# Exchange splitting of a homonuclear ion at large separation

**Model and conventions.** Atomic units are used: lengths in bohr ($a_0$), energies in hartree ($E_h$), $\hbar=m_e=1$. The letter $e$ is the base of natural logarithms. Two identical, singly charged cores are clamped on the $z$ axis, $a$ at $z=-R/2$ and $b$ at $z=+R/2$. One nonrelativistic electron, at distances $r_a$ and $r_b$ from them, has the Hamiltonian

$$H=-\tfrac12\nabla^2+V(r_a)+V(r_b)+\frac1R .$$

The last term is the repulsion of the cores. The potential $V$ is real and spherical, and equals $-1/r$ outside a core radius $r_c$.

The isolated atom has a nondegenerate $s$ level with real, normalised orbital $\phi_0(r)$ and ionisation energy $I_p=\gamma^2/2$. Write $\nu=1/\gamma$. In the ion this level gives two Born–Oppenheimer states, $\psi_g$ and $\psi_u$, even and odd under $z\to-z$. Wanted is their splitting

$$\Delta=E_u-E_g$$

for $R\to\infty$ at fixed $\gamma$ and $r_c$.

## Problem 1. The atomic tail

(a) Find $\phi_0$ at large $r$, through relative order $1/r$.

(b) Find the amplitude of the tail for the hydrogen $ns$ orbital.

**Solution.** (a) Put $\phi_0=u(r)/(\sqrt{4\pi}\,r)$, so that $\int_0^\infty u^2\,dr=1$. Outside the core

$$u''-\gamma^2u+\frac2r\,u=0 .$$

Insert $u=A\,e^{-\gamma r}\left(r^p+c\,r^{p-1}+\dots\right)$ and collect powers of $r$:

- Order $r^{p-1}$: $2-2\gamma p=0$, so $p=\nu$.
- Order $r^{p-2}$: $\nu(\nu-1)+2\gamma c=0$, which fixes $c$.

Hence

$$\phi_0=\frac{A}{\sqrt{4\pi}}\;r^{\nu-1}e^{-\gamma r}\left[1+\frac cr+O(r^{-2})\right],\qquad c=-\frac{\nu^2(\nu-1)}{2}. \tag{1}$$

The radial function thus tends to $A\,r^{1/\gamma-1}e^{-\gamma r}$. The ionisation energy fixes its shape. The amplitude $A$ follows from normalising the whole orbital and so depends on the core. Choose the sign of $\phi_0$ so that $A>0$.

(b) For hydrogen $\nu=n$ and, up to sign,

$$u=2n^{-5/2}\,r\,e^{-r/n}\,L^{1}_{n-1}(2r/n).$$

The highest term of the Laguerre polynomial $L^1_{n-1}(x)$ is $(-x)^{n-1}/(n-1)!$. Therefore

$$A=\frac{(2/\nu)^{\nu}}{\nu^{3/2}\,\Gamma(\nu)},\qquad \nu=n. \tag{2}$$

The ground state has $\gamma=1$ and $A=2$.

## Problem 2. The splitting as a current

Start the electron on core $a$. From the probability current through the median plane $z=0$, express $\Delta$ as an integral over that plane.

**Solution.** Take $\psi_g$ and $\psi_u$ real and normalised, with the sign of $\phi_0$ near $a$. Define

$$\phi_a=\frac{\psi_g+\psi_u}{\sqrt2},\qquad \phi_b=\frac{\psi_g-\psi_u}{\sqrt2}.$$

These are orthonormal mirror images, localised on $a$ and on $b$. With $\bar E=(E_g+E_u)/2$, the state that equals $\phi_a$ at $t=0$ is

$$\Psi(t)=e^{-i\bar Et}\left[\phi_a\cos\frac{\Delta t}{2}+i\,\phi_b\sin\frac{\Delta t}{2}\right].$$

It has become $\phi_b$, up to a phase, after the transfer time

$$\tau=\frac{\pi}{\Delta}. \tag{3}$$

Let $w=\int_{z>0}\phi_a^2\,dV$ be the weight of $\phi_a$ beyond the plane. The probability of finding the electron at $z<0$, and its rate of change, are

$$P=(1-w)\cos^2\frac{\Delta t}{2}+w\sin^2\frac{\Delta t}{2},\qquad \frac{dP}{dt}=-(1-2w)\,\frac{\Delta}{2}\,\sin(\Delta t).$$

On the plane, mirror symmetry gives $\phi_b=\phi_a$ and $\partial_z\phi_b=-\partial_z\phi_a$. The current density there is

$$j_z=\operatorname{Im}\left(\Psi^*\partial_z\Psi\right)=\tfrac12\sin(\Delta t)\left(\phi_a\partial_z\phi_b-\phi_b\partial_z\phi_a\right)=-\sin(\Delta t)\;\phi_a\partial_z\phi_a .$$

The continuity equation requires $dP/dt=-\int j_z\,dS$. The time dependence cancels and leaves

$$(1-2w)\,\Delta=-2\int_{z=0}\phi_a\,\partial_z\phi_a\,dS .$$

At large $R$, $w$ is the weight of an exponentially decaying tail and drops out of an expansion in powers of $1/R$. This gives the Holstein–Herring formula

$$\Delta\simeq-\int_{z=0}\partial_z\!\left(\phi_a^2\right)dS. \tag{4}$$

The task is now to find $\phi_a$ near the median plane.

## Problem 3. The tail in the field of the second core

Write $\phi_a=\phi_0(r_a)\,\chi$. Find $\chi$ to leading order where $r_a$ and $r_b$ are both of order $R$, up to the median plane. Evaluate it at the midpoint.

**Solution.** Use polar coordinates about $a$, with $r\equiv r_a$ and $\theta$ measured from the direction of $b$. Then $r_b^2=r^2+R^2-2rR\cos\theta$. Outside core $b$ the atom is perturbed by

$$U=\frac1R-\frac1{r_b}=-\sum_{l\ge1}\frac{r^l}{R^{l+1}}\,P_l(\cos\theta),$$

where the Legendre series holds for $r<R$.

*Energy.* Each term of the series averages to zero in an $s$ state. The dipole term, of order $R^{-2}$, contributes in second order. So $\bar E=-\gamma^2/2+O(R^{-4})$.

*Equation for $\chi$.* The definitions in Problem 2 give

$$(H-\bar E)\,\phi_a=-\tfrac12\Delta\,\phi_b .$$

In the region considered $\phi_b$ is at most of the order of $\phi_a$, and $\Delta$ is exponentially small, as Problem 4 confirms. The right side therefore contributes to no power of $1/R$.

Put $\chi=e^f$ and subtract the atomic equation for $\phi_0$:

$$-\frac{\phi_0'}{\phi_0}\,\partial_rf-\tfrac12\left(\nabla^2f+|\nabla f|^2\right)+U=O(R^{-4}).$$

By (1), $\phi_0'/\phi_0=-\gamma+(\nu-1)/r+O(r^{-2})$. The function $f$ varies on the scale $R$, as $U$ does, so each derivative brings a factor $1/R$. Sorted by order,

$$\gamma\,\partial_rf=\left(\frac1{r_b}-\frac1R\right)+\left[\frac{\nu-1}{r}\,\partial_rf+\tfrac12\nabla^2f+\tfrac12|\nabla f|^2\right]+O(R^{-3}). \tag{5}$$

The round bracket is of order $R^{-1}$ and the square bracket of order $R^{-2}$. Expand $f=f_0+f_1+\dots$, with $f_k$ of order $R^{-k}$ at fixed $r/R$.

*Boundary condition.* At fixed $r$ near $a$ the perturbation is of order $R^{-2}$. So $f_0$ and $f_1$ both vanish as $r/R\to0$.

*Leading order.* Integrate the round bracket along a ray of fixed $\theta$:

$$f_0=\nu\int_0^r\left(\frac1{r_b}-\frac1R\right)dr'=\nu\left[\ln\frac{R+r_b+r}{R+r_b-r}-\frac rR\right]. \tag{6}$$

On the axis between the cores $r_b=R-r$, and

$$\chi\simeq\left(\frac{R}{R-r}\right)^{\nu}e^{-\nu r/R}.$$

At the midpoint $r=R/2$ this takes the value

$$\chi_m=2^{\nu}e^{-\nu/2},\qquad \chi_m^2=\left(\frac4e\right)^{\nu}. \tag{7}$$

Since $4>e$, the second core raises the density at the midpoint. The factor is independent of $R$: a perturbation of order $1/R$ acts along a path of length $R/2$.

## Problem 4. The asymptotic splitting

Evaluate (4) to leading order in $1/R$.

**Solution.** On the plane $r_a=r_b=r$. With $\rho$ the distance from the axis,

$$r^2=\rho^2+\frac{R^2}{4},\qquad dS=2\pi\rho\,d\rho=2\pi r\,dr,\qquad \partial_zr=\frac{R}{2r}.$$

*The contributing patch.* Put $r=R/2+s$. The density $\phi_0^2$ falls as $e^{-2\gamma s}$, so the integral comes from $s$ of order $1/\gamma$. Since $\rho^2=Rs+s^2$, this is a disc with radius of order $\sqrt{R/\gamma}$.

*Variation of $\chi$ over the patch.* On the plane, (6) becomes

$$f_0=\nu\left[\ln\left(1+\frac{2r}{R}\right)-\frac rR\right]=\nu\left[\ln2-\frac12-\frac{s^2}{2R^2}+\dots\right].$$

So $e^{f_0}$ equals $\chi_m$ over the patch, up to relative order $R^{-2}$.

*Normal derivative.* At the midpoint $\partial_zf_0=\nu/R$, while $\partial_z\ln\phi_0\to-\gamma$. At leading order the derivative in (4) acts on $\phi_0^2$.

*The integral.* What remains is a total derivative:

$$\Delta\simeq-\chi_m^2\int_{R/2}^\infty\frac{R}{2r}\,\frac{d\phi_0^2}{dr}\;2\pi r\,dr=\pi R\,\chi_m^2\,\phi_0^2(R/2). \tag{8}$$

Insert the leading term of (1), and (7):

$$\Delta\simeq\pi R\cdot4^{\nu}e^{-\nu}\cdot\frac{A^2}{4\pi}\left(\frac R2\right)^{2\nu-2}e^{-\gamma R}.$$

The powers of 2 cancel:

$$\boxed{\;E_u-E_g\simeq A^2\,R^{2/\gamma-1}\exp\left(-\gamma R-\frac1\gamma\right)\;} \tag{9}$$

The splitting is positive, so the $g$ state lies lower. It is exponentially small, as Problem 3 required. The atom enters through the two numbers $\gamma$ and $A$.

The premises were one active electron, clamped identical cores with a $-1/r$ potential outside $r_c$, and a nondegenerate $s$ level. Equation (9) is the leading term for $R\to\infty$ at fixed $\gamma$ and $r_c$.

## Problem 5. H₂⁺ and the LCAO estimate

Apply (9) to H₂⁺. Compare it with the splitting of the energy expectation values of the linear combinations of atomic orbitals (LCAO) formed from two undistorted $1s$ functions.

**Solution.** With $\gamma=1$ and $A=2$,

$$\Delta\simeq\frac4e\,R\,e^{-R}. \tag{10}$$

For the LCAO estimate take $|a\rangle=e^{-r_a}/\sqrt\pi$, $|b\rangle=e^{-r_b}/\sqrt\pi$ and the combinations $|a\rangle\pm|b\rangle$. Use spheroidal coordinates

$$\xi=\frac{r_a+r_b}{R}\ge1,\qquad \eta=\frac{r_a-r_b}{R}\in[-1,1],\qquad dV=\frac{\pi R^3}{4}(\xi^2-\eta^2)\,d\xi\,d\eta .$$

Three integrals are needed:

$$S=\langle a|b\rangle=\frac{R^3}{4}\iint(\xi^2-\eta^2)\,e^{-R\xi}\,d\xi\,d\eta=\left(1+R+\frac{R^2}{3}\right)e^{-R},$$

$$J=\langle a|r_b^{-1}|a\rangle=\frac{R^2}{2}\iint(\xi+\eta)\,e^{-R(\xi+\eta)}\,d\xi\,d\eta=\frac1R-\left(1+\frac1R\right)e^{-2R},$$

$$K=\langle a|r_a^{-1}|b\rangle=\frac{R^2}{2}\iint(\xi-\eta)\,e^{-R\xi}\,d\xi\,d\eta=(1+R)\,e^{-R}.$$

The matrix elements of $H$ are

$$H_{aa}=-\frac12+\frac1R-J,\qquad H_{ab}=\left(-\frac12+\frac1R\right)S-K .$$

The expectation values, with the upper sign for $g$, are

$$E_{g,u}^{\rm LCAO}=\frac{H_{aa}\pm H_{ab}}{1\pm S}=-\frac12+\frac1R-\frac{J\pm K}{1\pm S}.$$

At large $R$, $K\simeq Re^{-R}$ and $JS\simeq\tfrac13Re^{-R}$, so

$$\Delta_{\rm LCAO}=\frac{2(K-JS)}{1-S^2}\simeq\frac43\,R\,e^{-R}.$$

The power and the exponential agree with (10), but the coefficient is 1.333 instead of 1.472. The ratio $\Delta_{\rm LCAO}/\Delta$ tends to $e/3$, which is 0.906. The LCAO splitting thus stays too small by 9.4 percent as $R\to\infty$. Its orbitals lack the factor $\chi$, which does not tend to 1 at the midpoint.

Setting $\chi_m=1$ in (8) gives a third result, $Re^{-R}$. It need not equal the LCAO value, because (4) was derived for eigenfunctions of $H$, and the LCAO functions are not eigenfunctions.

## Problem 6. The first correction

Find the term of relative order $1/R$ in $\Delta$.

**Solution.** Three terms of this order were dropped on the way to (9).

*(i) The atomic tail.* The bracket in (1), squared and taken at $r=R/2$, gives the relative correction

$$\frac{4c}{R}=-\frac{2\nu^2(\nu-1)}{R}.$$

*(ii) The normal derivative of $\chi$.* The ratio of $\partial_zf_0=\nu/R$ to $\partial_z\ln\phi_0\simeq-\gamma$ gives the relative correction $-\nu^2/R$.

*(iii) The function $f_1$.* Integrating the Legendre series term by term gives

$$f_0=\nu\sum_{l\ge1}\frac{r^{l+1}}{(l+1)R^{l+1}}\,P_l(\cos\theta).$$

Since $\nabla^2\left(r^{l+1}P_l\right)=2(l+1)\,r^{l-1}P_l$, it follows that

$$\nabla^2f_0=\frac2r\,\partial_rf_0 .$$

On the axis $\nabla f_0$ is radial, with $\partial_rf_0=\nu r/[R(R-r)]$. There the square bracket of (5) gives

$$\gamma\,\partial_rf_1=\frac\nu r\,\partial_rf_0+\tfrac12\left(\partial_rf_0\right)^2 .$$

Integrate to the midpoint, with $x=r/R$:

$$f_1=\frac{\nu^3}{R}\int_0^{1/2}\left[\frac1{1-x}+\frac{x^2}{2(1-x)^2}\right]dx=\frac{\nu^3}{R}\left[\ln2+\left(\frac34-\ln2\right)\right]=\frac{3\nu^3}{4R}.$$

The relative correction to $\chi^2$ is $2f_1=3\nu^3/(2R)$.

*Sum.* Adding (i), (ii) and (iii),

$$\Delta=A^2R^{2\nu-1}e^{-\gamma R-\nu}\left[1+\frac\kappa R+\dots\right],\qquad \kappa=\nu^2\left(1-\frac\nu2\right). \tag{11}$$

For H₂⁺ the bracket is $1+1/(2R)+\dots$. The coefficient $\kappa$ changes sign at $\nu=2$.

The scaled splitting $\Delta/(Re^{-R})$ of H₂⁺ ($\gamma=1$, $A=2$) is plotted against $R$ for the leading term (10), the corrected form (11) and the LCAO estimate $2(K-JS)/(1-S^2)$. The corrected form approaches $4/e$ = 1.472 from above, while the LCAO curve levels off from below at $4/3$. The $1/R$ term dies away with increasing separation, but the LCAO deficit tends to 9.4 percent.

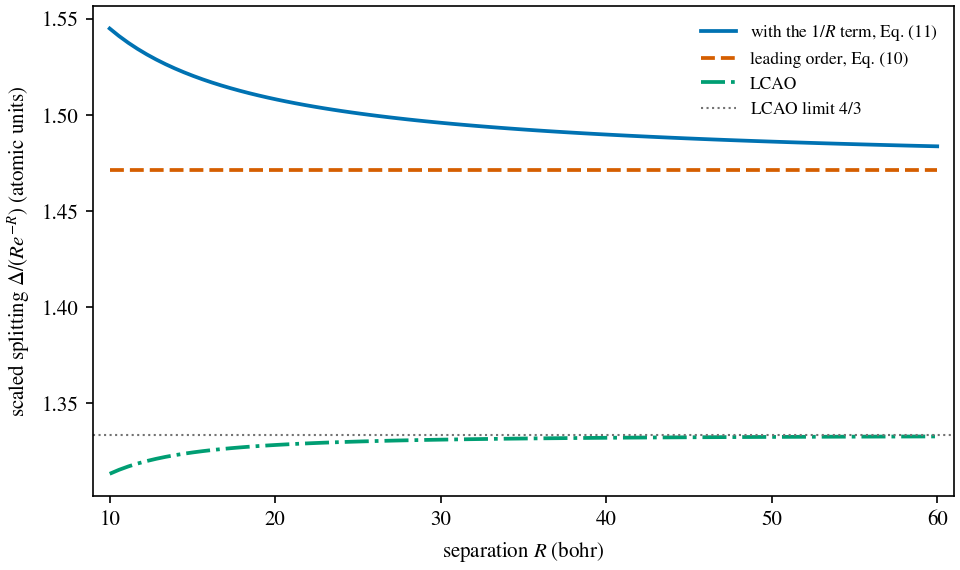

## Problem 7. A model of Cs₂⁺

Treat Cs₂⁺ as one electron and two Cs⁺ cores, with the assumed decay constant $\gamma$ = 0.535. Assume also that $A$ is given by (2) continued to noninteger $\nu$, and that $r_c<R/2$ at all separations considered. The results are those of this model.

(a) Find $I_p$, $A$ and the constants in (9) and (11).

(b) Beyond what separation is the whole median plane classically forbidden?

(c) Find the leading-order splitting and the transfer time at $R$ = 30, 40, 50 and 60 bohr.

(d) At what separation is the transfer time 1 ns?

**Solution.** (a) The decay constant gives $\nu$ = 1.869 and an ionisation energy of 3.89 eV. Equation (2) gives $A$ = 0.467. Equation (9) takes the form

$$\Delta\simeq C\,R^{\,q}\,e^{-\gamma R},\qquad C=A^2e^{-\nu},\qquad q=2\nu-1,$$

with $C$ = 0.0336 and $q$ = 2.738 in atomic units. By (7), the constant $C$ contains the enhancement factor $\chi_m^2$ = 2.06. By (11), $\kappa$ = 0.229.

(b) On the plane the potential energy in $H$ is $-2/r+1/R$. It is lowest at the midpoint, where it equals $-3/R$. This lies above the energy $-\gamma^2/2$ when

$$R>6\nu^2,$$

that is, beyond 21.0 bohr. All four separations in (c) satisfy the condition, so the electron crosses the plane by tunnelling.

(c) Use (9) for $\Delta$, and (3) in ordinary units, $\tau=\pi\hbar/\Delta$. The last column is the $1/R$ term of (11), which is not included in $\Delta$ or $\tau$.

| $R$ (bohr) | $R$ (Å) | $\Delta$ (eV) | $\tau$ (ns) | $\kappa/R$ |
|---|---|---|---|---|
| 30 | 15.9 | 0.00108 | 0.00191 | 0.0076 |
| 40 | 21.2 | 1.13 × 10⁻⁵ | 0.183 | 0.0057 |
| 50 | 26.5 | 9.91 × 10⁻⁸ | 20.9 | 0.0046 |
| 60 | 31.8 | 7.75 × 10⁻¹⁰ | 2670 | 0.0038 |

Undistorted atomic orbitals in (8) would make each splitting smaller, and each transfer time longer, by the factor 2.06.

(d) The required splitting is $\Delta_*=\pi\hbar/\tau$, or 2.07 × 10⁻⁶ eV. In atomic units the separation solves

$$\gamma R-q\ln R=\ln\frac{C}{\Delta_*}.$$

The left side increases for $R>q/\gamma$, which is 5.12 bohr, so the root in the tunnelling range of (b) is unique. It lies at $R$ = 43.6 bohr, or 23.1 Å. At this separation the electron of the model ion passes from one core to the other in 1 ns.